Zero-order desorption of trimethylaluminium multilayers: working notes

I model a condensed multilayer of trimethylaluminium, Al(CH₃)₃, on a cooled oxide. The coverage θ counts the multilayer in monolayers (ML); molecules bound directly to the oxide are left out of θ and are taken to stay in place. The premises are:

• The temperature is uniform and follows T = T0 + βt with β > 0.
• Desorbed molecules are pumped away and do not return.
• While θ > 0, the rate is r = −dθ/dt = ν0 exp(−E/(RT)), with constant ν0 > 0 in ML/s and constant molar energy E > 0. When θ = 0, r = 0.

A "trace" is r plotted against T. I write a = E/R, a temperature, and x = a/T, a pure number.

PROBLEM 1. The shared leading edge

Two films start at T0 with coverages θ1 < θ2 and see the same ramp. Show that their traces coincide until the thinner film is used up, and find the slope of ln r against 1/T.

Solution. Because dT = β dt, a film that is still present obeys

−dθ/dT = (ν0/β) exp(−a/T).

The right-hand side does not contain θ. Both films therefore lose the same amount up to a given T,

D(T) = (ν0/β) ∫ exp(−a/T′) dT′, from T0 to T,

and their coverages are θ1 − D(T) and θ2 − D(T). As long as D(T) < θ1, both films are present and both have the rate ν0 exp(−a/T). The traces coincide, and the difference in coverage stays at θ2 − θ1.

On this shared edge ln r = ln ν0 − a/T, so

d(ln r)/d(1/T) = −a = −E/R.

The rise is exponential in −1/T. In terms of T itself, dr/dT = r a/T² > 0, so the rate has no maximum while the film is present. Each trace must climb until its film runs out.

PROBLEM 2. The amount lost during the ramp

Evaluate D(T) in closed form, using the exponential integral E1(x) = ∫ exp(−u)/u du, taken from x to ∞.

Solution. I try

G(T) = T exp(−a/T) − a E1(a/T).

The first term has the derivative exp(−a/T) + (a/T) exp(−a/T). For the second, dE1/dx = −exp(−x)/x and dx/dT = −a/T², so E1(a/T) has the derivative exp(−a/T)/T. Multiplied by a and subtracted, it cancels the extra piece of the first term. What remains is G′(T) = exp(−a/T), and hence

D(T) = (ν0/β) [G(T) − G(T0)].

Pulling out a gives a form with one dimensionless function:

G(T) = a J(x), J(x) = exp(−x)/x − E1(x).

Integrating E1 by parts once gives E1(x) = exp(−x)/x − ∫ exp(−u)/u² du, so

J(x) = ∫ exp(−u)/u² du, from x to ∞.

J is positive and falls as x grows. G is therefore positive and rises with T.

PROBLEM 3. Two bounds that fix the leading order

Show that for x > 2

(1 − 2/x) exp(−x)/x² < J(x) < exp(−x)/x².

Solution. I integrate J by parts, integrating the exponential:

J(x) = exp(−x)/x² − 2 ∫ exp(−u)/u³ du, from x to ∞.

The remaining integral is positive, which gives the upper bound. In it u ≥ x, so 1/u³ ≤ 1/x³, with equality at the lower end alone. The integral is then smaller than exp(−x)/x³, which gives the lower bound.

In terms of temperature I define

L(T) = a exp(−x)/x² = (RT²/E) exp(−E/(RT)).

The bounds become (1 − 2/x) L(T) < G(T) < L(T). The ratio G/L tends to 1 as x → ∞, so L is the leading-order form of G.

PROBLEM 4. The cutoff temperature

A film starts with coverage θ0 > 0. Show that its trace ends with a jump at one temperature Tc, derive the leading-order equation for Tc, and solve that equation.

Solution. D(T) starts at zero and rises continuously. Its integrand tends to 1 at high T, so D grows without limit on an unlimited ramp. There is thus one temperature at which D(Tc) = θ0:

θ0 = (ν0/β) [G(Tc) − G(T0)].

Just below Tc the rate is close to ν0 exp(−E/(RTc)), which is positive. At Tc the film is gone and the rate is zero. The trace ends in a vertical drop from its highest value.

Let xc = a/Tc. Dividing the condition by ν0 L(Tc)/β gives

θ0 β/(ν0 L(Tc)) = G(Tc)/L(Tc) − G(T0)/L(Tc).

By Problem 3 the first term on the right lies between 1 − 2/xc and 1. The second is positive and smaller than

L(T0)/L(Tc) = (T0/Tc)² exp[−xc (Tc/T0 − 1)].

For xc → ∞ at a fixed ratio T0/Tc < 1, the right-hand side tends to 1. To leading order, therefore,

θ0 = (ν0 R Tc²/(βE)) exp(−E/(RTc)).

I call the root of this equation Tl, to keep it apart from the Tc of the full integral. With xl = a/Tl it reads xl² exp(xl) = ν0 a/(β θ0). Taking the square root and halving,

(xl/2) exp(xl/2) = (1/2) √(ν0 a/(β θ0)).

The Lambert function W is defined by W(z) exp(W(z)) = z. On its positive branch this gives

Tl = E/(R xl), xl = 2 W( (1/2) √(ν0 E/(R β θ0)) ).

The sign of the error follows as well. Since G(Tc) − G(T0) < L(Tc), the full condition gives L(Tl) < L(Tc). L rises with T, so Tl < Tc: the leading-order formula puts the cutoff too low.

To bound the gap I use d(ln L)/d(ln T) = x + 2, which is at least xc + 2 between Tl and Tc. Hence

ln(Tc/Tl) < ln[L(Tc)/L(Tl)]/(xc + 2).

Here L(Tl) = β θ0/ν0, so L(Tc)/L(Tl) tends to 1 in the limit above, and Tl/Tc tends to 1 with it.

PROBLEM 5. How cutoff and peak height move with coverage

Let r* be the rate just below Tc. Find dTc/dθ0, and show that doubling θ0 raises r* by a factor between 1 and 2.

Solution. I differentiate θ0 = (ν0/β) ∫ exp(−a/T) dT with respect to its upper limit Tc:

dθ0/dTc = r*/β, so dTc/dθ0 = β/r*.

The cutoff moves up with coverage, and r* = ν0 exp(−a/Tc) grows with it. The factor is therefore greater than 1.

For the other side I use θ0 < ν0 L(Tc)/β = r* Tc²/(βa), from Problem 4. This gives

dTc/d(ln θ0) = β θ0/r* < Tc²/a.

Dividing by Tc² and integrating from θ0 to 2θ0,

1/Tc(θ0) − 1/Tc(2θ0) < (ln 2)/a.

The ratio of the two peak rates is exp{a [1/Tc(θ0) − 1/Tc(2θ0)]}, which is thus smaller than 2.

PROBLEM 6. Trimethylaluminium multilayers on a cooled oxide

Three films of 2, 4 and 8 ML are heated from 90 K at 1 K/s. I assume E = 45 kJ/mol and ν0 = 10¹⁴ ML/s for the model film. Find the shared rate at 150 K, the three cutoffs and the peak rates. What is left of the thicker films when the thinnest is gone?

Solution. The energy corresponds to a = E/R = 5412 K. At 150 K all three films are present, and each desorbs at

r = ν0 exp(−a/T) = 0.0214 ML/s.

By then each has lost D = 0.0843 ML, from the closed form of Problem 2.

For the cutoffs I solve the full condition in the variable xc,

J(xc) = β θ0/(ν0 a) + J(a/T0),

and set Tc = a/xc. The leading-order values Tl come from the Lambert formula. The peak rate is r* = ν0 exp(−a/Tc).

θ0 (ML) | Tl (K) | Tc (K) | r* (ML/s)
2 | 163.32 | 163.59 | 0.428
4 | 166.61 | 166.89 | 0.824
8 | 170.02 | 170.32 | 1.58

In each row Tl lies below Tc, as Problem 4 requires. For the 4 ML film the gap is 0.28 K. The start of the ramp enters through ν0 G(T0)/β = 1.1 × 10⁻¹² ML, the amount that the leading-order formula counts as lost below T0.

Each doubling of the coverage moves the cutoff up, by 3.30 K and then by 3.43 K. The peak rate grows by factors of 1.92 and 1.92, both between 1 and 2, in agreement with Problem 5.

When the ramp reaches 163.59 K, the thinnest film is used up and its rate drops from 0.428 ML/s to zero. The other two have lost the same 2 ML. They still hold 2 and 6 ML, and they continue together along the shared edge up to 166.89 K. From there the thickest film follows it alone, up to its own cutoff at 170.32 K.

The shared edge steepens all the way through the three cutoffs, so the peak rates, marked by points, rise with coverage. The curve is the rate ν0 exp(−a/T) of a film that is still present, for E = 45 kJ/mol and ν0 = 10¹⁴ ML/s, and the vertical lines mark Tc for the films of 2, 4 and 8 ML heated from 90 K at 1 K/s. Each film follows the edge up to its own line and drops there to zero; beyond the last line the curve applies only to a still thicker film.

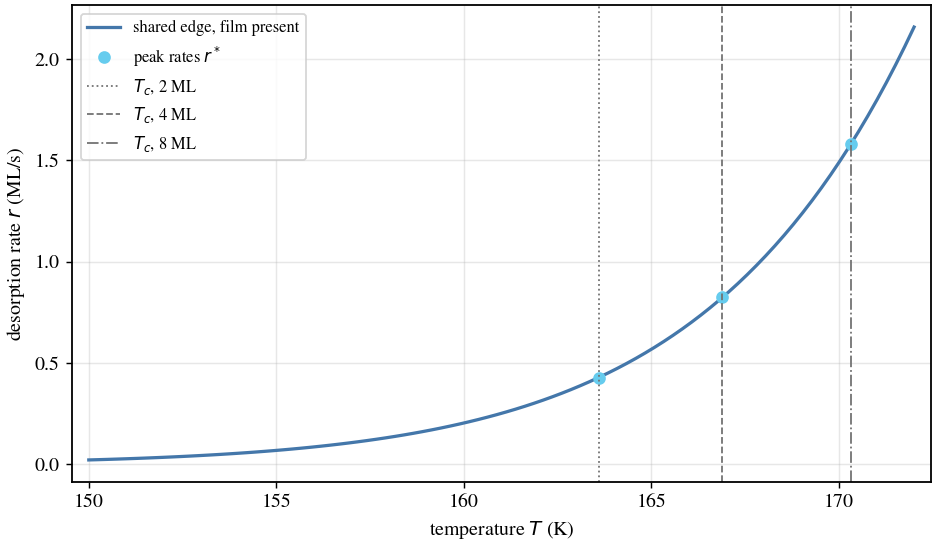

As a check on the cutoffs, I integrate r/β numerically over T from T0 to each Tc. The areas are 2, 4 and 8 ML, which returns the three initial coverages.